Dear colleague,

Your perpendicular CoFeB disc, 20 nm across and with damping 0.005, raises a question that a rate formula can answer. Suppose the disc sits at 300 K in a field of 0.08 T directed against its magnetisation. Five changes are then made, each one starting from this same state:

(a) the damping rises to 0.010;
(b) the diameter rises to 22 nm;
(c) the temperature rises to 360 K;
(d) the field is reversed, so that it points along the magnetisation;
(e) the magnetisation rises by a tenth, at fixed anisotropy energy.

Which changes make the stored state escape faster, which make it escape more slowly, and by what factor?

THE MODEL

I treat the disc as one rigid macrospin with volume V, magnetisation M and effective uniaxial anisotropy energy density K, the shape contribution included. My assumed parameters are a thickness of 2 nm, K = 4 × 10⁵ J/m³, M = 10⁶ A/m and a g-factor of 2. The numbers below therefore belong to this model disc. Unless a change names them, K, M and the damping α stay fixed, also when the temperature or the diameter changes.

Let x be the cosine of the angle between the moment and its initial direction, so the stored state is x = 1. The field magnitude is B, and h = B/Bk is positive when the field opposes the stored state. With Bk = 2(K/M) and Δ = KV/kT, the energy divided by kT is

U(x) = Δ(1 − x² + 2hx).

For −1 < h < 1 it has minima at x = 1 and x = −1 and a maximum at x = h. The barrier seen from the stored state is

U(h) − U(1) = Δ(1 + h²) − 2hΔ = Δ(1 − h)².

For our disc Bk = 0.800 T, h = 0.100, Δ = 60.7, and the barrier is 49.1 in units of kT.

WHERE THE RATE COMES FROM

Anisotropy field and applied field both lie along the axis. Precession therefore turns the moment around the axis and leaves x unchanged. Damping moves x. The Landau–Lifshitz–Gilbert equation, with γ = gμB/ħ taken as a positive angular frequency per tesla (μB is the Bohr magneton), gives the drift

dx/dt = −D(1 − x²) dU/dx, with D = [αγ/(1 + α²)] kT/(MV) = αγBk/[2Δ(1 + α²)].

Thermal noise must leave the Boltzmann density exp(−U) stationary. The probability density P(x,t) then obeys

∂P/∂t = D ∂/∂x [(1 − x²)(∂P/∂x + P dU/dx)].

Now ask for the mean time τ to pass from a point x₀ on the stored side of the barrier to a point a on the far side. As a function of the starting point x it satisfies

D exp(U) d/dx [(1 − x²) exp(−U) dτ/dx] = −1,

with τ = 0 at x = a and no flux at x = 1. Two integrations give

τ = (1/D) ∫ from a to x₀ dy [exp(U(y))/(1 − y²)] ∫ from y to 1 dz exp(−U(z)).

Let both barriers, Δ(1 − h)² and Δ(1 + h)², be much larger than 1. Place x₀ and a many kT below the barrier top, with U(a) still many kT above U(1). The outer integral then collects its weight near y = h, and the inner one near z = 1:

inner integral → exp(−2hΔ)/[2Δ(1 − h)],
outer integral → exp[Δ(1 + h²)] √(π/Δ)/(1 − h²).

The first is the integral of a simple exponential, because U has a finite slope in x at the pole. The second is a Gaussian integral, because U has a smooth maximum. From a the drift leads on to the opposite pole, so the escape rate is Γ = 1/τ:

Γ = [αγBk/(1 + α²)] √(Δ/π) (1 − h²)(1 − h) exp[−Δ(1 − h)²].

This is the Néel–Brown rate for one direction of escape. It needs no separate condition on α, since precession dropped out of the equation for x.

For the unchanged disc, Γ = 1.24 × 10⁻¹² s⁻¹. To see what the two approximations cost, I evaluated the double integral numerically for a = h − 1/2 and x₀ = h + 1/2. The passage time comes out longer than 1/Γ by 1.9 percent.

PREDICTIONS BY REASONING

(a) More damping: faster. Damping enters D and leaves U alone. The barrier and the equilibrium populations stay as they were, while the random motion over the barrier speeds up. The factor α/(1 + α²) grows with α as long as α < 1. At small α it is nearly proportional to α, so doubling the damping should nearly double the rate.

(b) Larger diameter: slower. At fixed thickness the volume grows as the square of the diameter, here by 21 percent, and Δ grows with it. The prefactor √Δ pushes the rate up and the exponential pushes it down. The logarithmic slope decides:

d ln Γ/d ln V = 1/2 − Δ(1 − h)².

It is negative for any barrier above kT/2. The barrier gains 10.3 kT, so the rate should fall by roughly e to that power.

(c) Higher temperature: faster. Δ is inversely proportional to the temperature, so this is the previous argument run backwards. The barrier in units of kT loses the fraction 1 − T/T′ = 0.167 of its value, where T′ is the new temperature. That is 8.19 units in the exponent, against a small loss from √Δ.

(d) Reversed field: slower. The barrier changes from Δ(1 − h)² to Δ(1 + h)², a gain of 4hΔ = 24.3. The well also becomes steeper, which raises the prefactor. The exponential gain is far larger than this effect, so the state should become much more durable.

(e) Larger magnetisation: here the sign needs care. Δ = KV/kT does not contain M. A larger M lowers Bk, which slows the damped motion and lowers the rate. But the applied field acts on a larger moment: h = B/Bk grows, and the barrier shrinks. To first order, a tenth more magnetisation lowers the barrier by 2Δh(1 − h)/10 = 1.09, which is more than the slowing can cancel. At the present field the rate should rise, by a factor of a few. Without a field the barrier would not move, and the rate should fall.

THE CALCULATION

Dividing the rate after each change by the rate before it removes all common factors. A prime marks a changed value.

(a) Γ′/Γ = (α′/α)(1 + α²)/(1 + α′²) = 1.9999.

(b) With v = V′/V = 1.21,
Γ′/Γ = √v exp[−(v − 1)Δ(1 − h)²] = 3.62 × 10⁻⁵.

(c) With r = T/T′ = 0.833,
Γ′/Γ = √r exp[(1 − r)Δ(1 − h)²] = 3300.

(d) With h replaced by −h,
Γ′/Γ = [(1 + h)/(1 − h)] exp(−4hΔ) = 3.52 × 10⁻¹¹.

(e) With q = M′/M = 1.1,
Γ′/Γ = (1/q) [(1 − q²h²)(1 − qh)]/[(1 − h²)(1 − h)] exp{Δ[(1 − h)² − (1 − qh)²]} = 2.66.

The resulting escape rates are:

unchanged disc: 1.24 × 10⁻¹² s⁻¹
(a) damping 0.010: 2.49 × 10⁻¹² s⁻¹, faster
(b) diameter 22 nm: 4.50 × 10⁻¹⁷ s⁻¹, slower
(c) temperature 360 K: 4.10 × 10⁻⁹ s⁻¹, faster
(d) field reversed: 4.37 × 10⁻²³ s⁻¹, slower
(e) magnetisation up by a tenth: 3.31 × 10⁻¹² s⁻¹, faster

All five signs agree with the reasoning. Field reversal gives the strongest stabilisation, and heating the strongest loss.

Result (d) can also be obtained without any dynamics. In equilibrium the flows between the two wells balance, so the ratio of the two escape rates must equal the inverse ratio of the well populations. The well at x = 1 has weight exp(−2hΔ)/[2Δ(1 − h)], and the well at x = −1 has weight exp(2hΔ)/[2Δ(1 + h)]. Their quotient is [(1 + h)/(1 − h)] exp(−4hΔ), the factor found above. By symmetry, escape from the opposite state in the original field has the same rate as escape from the stored state in the reversed field.

WHERE THE SIGN OF (e) TURNS

Differentiating ln Γ with respect to ln M at fixed B, K, V and T gives

d ln Γ/d ln M = −1 − h(1 + 3h)/(1 − h²) + 2Δh(1 − h).

The −1 comes from Bk. The second term comes from the h-dependent prefactor, and the last from the barrier. At h = 0 the sum is −1: a small increase in magnetisation slows the escape. For the full step of a tenth, the rate at zero field is multiplied by 1/q = 0.909. At h = 0.100 the sum is 9.79, and the same increase speeds the escape.

Between these two fields the sum passes through zero at h = 0.00838, that is at B = 0.00670 T. If you compare two discs that differ in M alone, state the field along with the result: the disc with the larger M has the slower escape at zero field and the faster escape at 0.08 T.

The curve rises through 1 at B = 0.00639 T, where the slower motion and the lower barrier cancel. It shows the factor Γ′/Γ for the full step of a tenth in M against the opposing field, with the diameter held at 20 nm, the temperature at 300 K, and K fixed. Because the step is finite, the crossing lies slightly below the 0.00670 T found for a small increase.

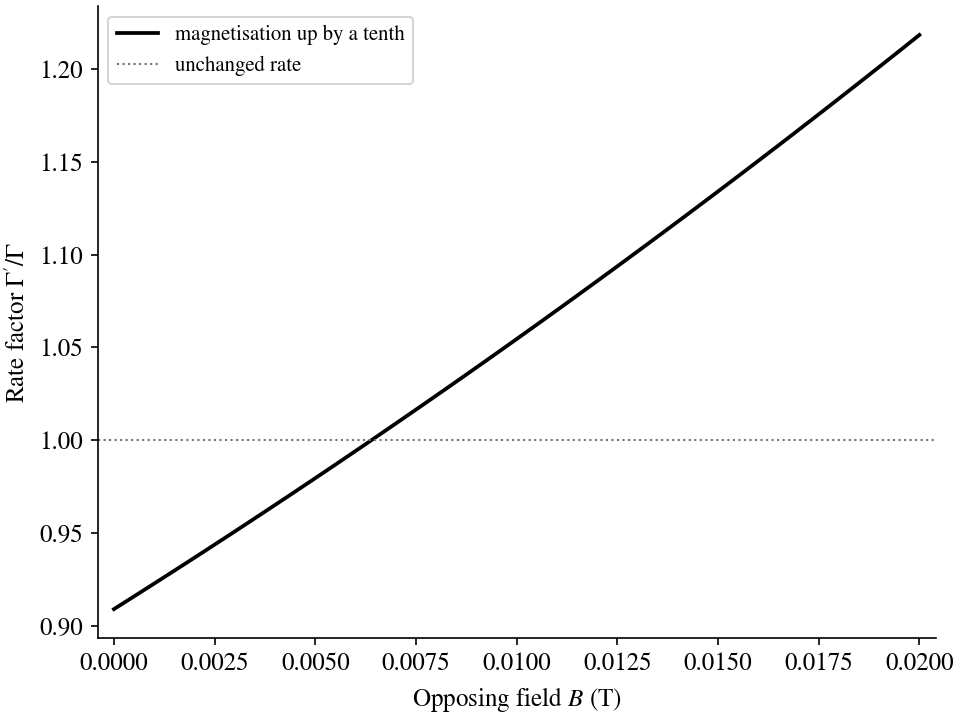

WHAT THIS MEANS FOR STORED DATA

For a constant escape rate, the probability of at least one escape during a storage time s is

p = 1 − exp(−Γs).

Take s = 3 × 10⁸ s. The unchanged disc has p = 3.73 × 10⁻⁴. At 360 K it has p = 0.708. The rate has risen by a factor of 3300, but the probability by a factor of 1900. The second factor is smaller because p bends over towards 1 once Γs is no longer small. For identical discs, with p the fraction that has escaped at least once, compare rates by first forming Γ = −ln(1 − p)/s for each condition and then taking their ratio. The ratio of the fractions would understate the change in rate.